# Ternary composition from two growth rates

**Conventions.** A is the group-III element of the binary, B the added one. The growth rate $G$ is film thickness gained per time. $V$ is the film volume per group-III atom, and $J$ is the net number of group-III atoms incorporated per substrate area and time. Index 1 marks the binary, index 2 the ternary. The fraction $x$ is the share of B among the group-III atoms of the ternary.

**Premises.** Both layers grow at steady rates on the same area. The films are dense, and their group-III atoms fill the group-III sublattice. Thicknesses and lattice parameters refer to one common temperature.

## Problem 1: from rate to flux

Express $J$ by $G$ and $V$. Find $V$ for a relaxed zinc-blende film with cubic lattice parameter $a$. Evaluate $J_1$ for a model GaAs layer with $G_1=$ 0.5 nm/s and an assumed lattice parameter $a_A=$ 0.565 nm.

**Solution.** In a time $dt$ an area $S_0$ gains the volume $S_0G\,dt$. This volume holds $S_0G\,dt/V$ group-III atoms. Division by $S_0\,dt$ gives

$$J=\frac{G}{V}.$$

The group-III sublattice is face-centred cubic, with primitive vectors

$$\tfrac a2(0,1,1),\qquad \tfrac a2(1,0,1),\qquad \tfrac a2(1,1,0).$$

One primitive cell holds one group-III atom. Its volume is the determinant of the three vectors:

$$V=\frac{a^3}{8}\begin{vmatrix}0&1&1\\1&0&1\\1&1&0\end{vmatrix}=\frac{a^3}{4}.$$

For the model layer $J_1=4G_1/a_A^3=$ 1.11 × 10¹⁵ cm$^{-2}$ s$^{-1}$.

## Problem 2: from two fluxes to composition

The binary grows at $G_1$. A precursor of B is then added, and the rate becomes $G_2$. The incorporation flux of A stays the same. Find $x$ and the flux $J_B$.

**Solution.** In the binary all group-III atoms are A, so $J_A=G_1/V_1$. In the ternary both elements count:

$$J_A+J_B=\frac{G_2}{V_2}.$$

Since $J_A$ is unchanged, subtraction gives

$$J_B=\frac{G_2}{V_2}-\frac{G_1}{V_1}.$$

The fraction follows from its definition:

$$x=\frac{J_B}{J_A+J_B}=1-\frac{G_1/V_1}{G_2/V_2}=1-\frac{G_1}{G_2}\,\frac{V_2}{V_1}.$$

Here $V_2$ is the volume per group-III atom of the *ternary*, averaged over its A and B atoms. It is not the volume of the second binary. If $V_2$ is set equal to $V_1$, the formula reduces to the equal-volume estimate

$$x_0=1-\frac{G_1}{G_2}.$$

## Problem 3: the volume depends on the answer

The ternary is relaxed and its lattice parameter follows Vegard's law, $a(x)=a_A+x(a_B-a_A)$, with $a_B>a_A$. Close the equation for $x$. Show that each pair of rates with $G_2>G_1>0$ gives one solution between 0 and 1.

**Solution.** Define

$$\delta=\frac{a_B-a_A}{a_A}>0,\qquad r=\frac{G_1}{G_2}.$$

By Problem 1 the volume ratio is

$$\frac{V_2}{V_1}=\left(\frac{a(x)}{a_A}\right)^3=(1+\delta x)^3.$$

Insertion into the result of Problem 2 gives a cubic equation:

$$1-x=r\,(1+\delta x)^3.$$

Solve it for $r$ instead of $x$:

$$r(x)=\frac{1-x}{(1+\delta x)^3}.$$

The logarithmic slope is

$$\frac{d\ln r}{dx}=-\frac{1}{1-x}-\frac{3\delta}{1+\delta x}<0\qquad(0\le x<1).$$

So $r$ falls strictly from $r(0)=1$ to $r(1)=0$. By continuity it takes each value between 1 and 0 once, which proves the claim.

Read in the other direction, the relation gives the rate that belongs to a wanted composition:

$$G_2=G_1\,\frac{(1+\delta x)^3}{1-x}.$$

Division by $1-x$, the share of A, accounts for the added atoms. The numerator is the expansion of the lattice.

## Problem 4: two explicit bounds

Enclose the root of the cubic between two expressions that need no iteration. Decide whether $x_0$ is too high or too low.

**Solution.** Let $\beta=(1+\delta)^3-1=V_B/V_1-1$, where $V_B=a_B^3/4$ belongs to the second binary. Compare the volume ratio with its tangent at $x=0$ and with its chord from $x=0$ to $x=1$:

$$(1+\delta x)^3-(1+3\delta x)=3\delta^2x^2+\delta^3x^3,$$

$$(1+\beta x)-(1+\delta x)^3=3\delta^2x(1-x)+\delta^3x(1-x^2).$$

Both right-hand sides are positive for $0<x<1$. At the root, $1-x=r(1+\delta x)^3$, and therefore

$$r(1+3\delta x)<1-x<r(1+\beta x).$$

Each inequality is linear in $x$. Solving them gives

$$\frac{1-r}{1+r\beta}<x<\frac{1-r}{1+3r\delta}.$$

Bisection between these bounds finds the root. The upper bound is smaller than $1-r=x_0$, so **the equal-volume estimate is too high** whenever $a_B>a_A$. With $1-x=rV_2/V_1$ the excess is

$$x_0-x=r\left[(1+\delta x)^3-1\right].$$

The lower bound has a direct meaning. Multiplying numerator and denominator by $G_2/V_B$ turns it into

$$\frac{1-r}{1+r\beta}=\frac{(G_2-G_1)/V_B}{G_1/V_1+(G_2-G_1)/V_B}.$$

This is the composition of a film in which each atom occupies the volume it has in its own binary, so that the extra rate $G_2-G_1$ is due to B alone.

## Problem 5: errors of the rates and drift of the first flux

Find the first-order change of $x$ with the two rates. Then let the flux of A in the ternary be $(1+\varepsilon)J_A$, where $J_A$ is its value in the binary. Find the error made by ignoring $\varepsilon$.

**Solution.** Invert the logarithmic slope of Problem 3:

$$\frac{dx}{d\ln r}=-S,\qquad S=\frac{(1-x)(1+\delta x)}{1+3\delta-2\delta x}.$$

Since $\ln r=\ln G_1-\ln G_2$,

$$dx=S\left(\frac{dG_2}{G_2}-\frac{dG_1}{G_1}\right).$$

A common scale factor in both rates cancels. Independent errors with the same relative standard uncertainty $u$ add in quadrature:

$$u_x=\sqrt2\,S\,u.$$

With drift, the balance of A in the ternary reads

$$(1-x)\frac{G_2}{V_2}=(1+\varepsilon)\frac{G_1}{V_1}.$$

This is the earlier equation with $r$ replaced by $(1+\varepsilon)r$. To first order the true fraction is lower than the reported one by $S\varepsilon$. A rise of the A flux is thus misread as additional B.

## Problem 6: the rate to aim for

A relaxed InGaAs layer with 10 percent In is to grow on GaAs. Here A is Ga and B is In. Keep $G_1$ and $a_A$ from Problem 1, and take an assumed lattice parameter $a_B=$ 0.606 nm for the InAs end of the model alloy. Which $G_2$ signals the wanted composition? What would the layer contain if the In supply were tuned to the equal-volume rate $G_1/(1-x)$?

**Solution.** The assumed lattice parameters give $\delta=$ 0.07257. The last relation of Problem 3 yields

$$G_2=G_1\frac{(1+\delta x)^3}{1-x},$$

which is 0.5677 nm/s.

The equal-volume rate is 0.5556 nm/s. A layer growing at this rate has $r=1-x_t$, where $x_t$ is the wanted fraction. Its true fraction solves $1-x=(1-x_t)(1+\delta x)^3$. The root is 8.35 percent In, below the target.

## Problem 7: reading the composition

With the In precursor on, the monitor reports $G_2=$ 0.568 nm/s. Both rates carry an independent relative standard uncertainty of 0.2 percent. Find the In fraction, its uncertainty and the In flux. Compare the three choices $V_1$, $V_2(x)$ and $V_B$ for the ternary volume. Find also the error if the Ga flux rose by 1 percent when In was added.

**Solution.** The rate ratio is $r=$ 0.8803. The bounds of Problem 4 are 9.928 and 10.05 percent. Bisection of the cubic between them gives

$$x=1-\frac{G_1/V_1}{G_2/V_2(x)},$$

equal to **10.03 percent In**.

| Volume inserted for the ternary | Resulting In fraction (percent) |
|---|---|
| $V_1$, the GaAs end | 11.97 |
| $V_2(x)$, the relaxed alloy | 10.03 |
| $V_B$, the InAs end | −8.62 |

The last entry is negative and cannot be a composition. It rules out $V_B$ as the ternary volume here.

The curve for $V_B$ stays negative until $G_2$ reaches 0.617 nm/s, well above the reading. All three choices are plotted against $G_2$, with $G_1=$ 0.5 nm/s, $a_A=$ 0.565 nm and $a_B=$ 0.606 nm held fixed. The self-consistent fraction lies between the other two throughout, and its distance from the $V_B$ curve shrinks as $G_2$ rises.

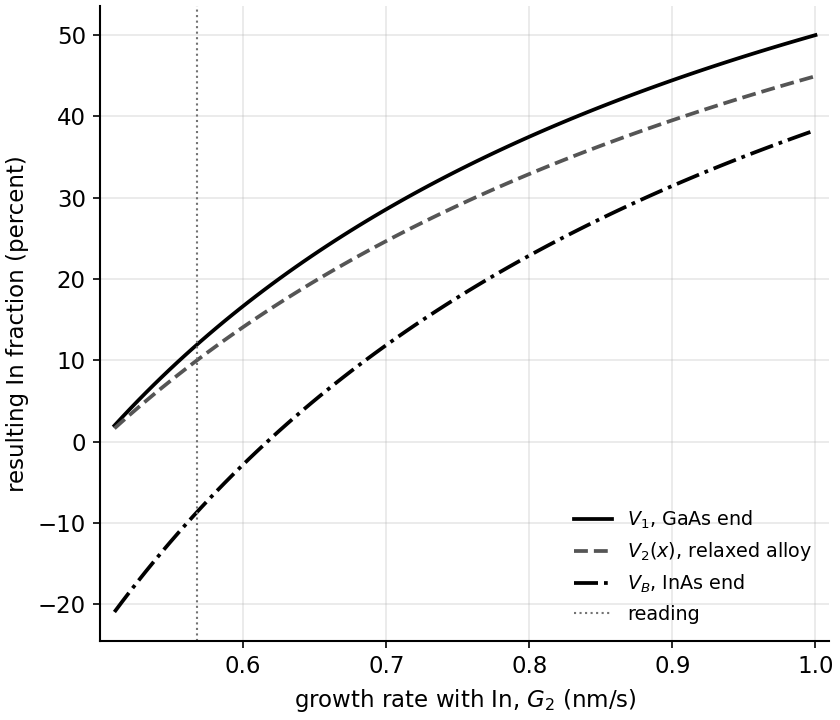

The sensitivity is $S=$ 0.753, so $u_x$ is 0.21 percentage points. The reading differs from the target of Problem 6 by less than $u_x$. The equal-volume estimate exceeds the self-consistent fraction by 1.94 percentage points, which is 9.1 times $u_x$.

The In flux follows from Problem 2:

$$J_B=\frac{G_2}{V_2}-\frac{G_1}{V_1}=J_1\frac{x}{1-x},$$

which is 1.24 × 10¹⁴ cm$^{-2}$ s$^{-1}$.

If the Ga flux rose by 1 percent, the cubic with $(1+\varepsilon)r$ gives 9.283 percent In. The reported fraction would then be too high by 0.75 percentage points, in agreement with $S\varepsilon$.

These values belong to the model alloy with its assumed lattice parameters. They rest on full relaxation, Vegard's law and, except in the drift case, an unchanged Ga incorporation flux.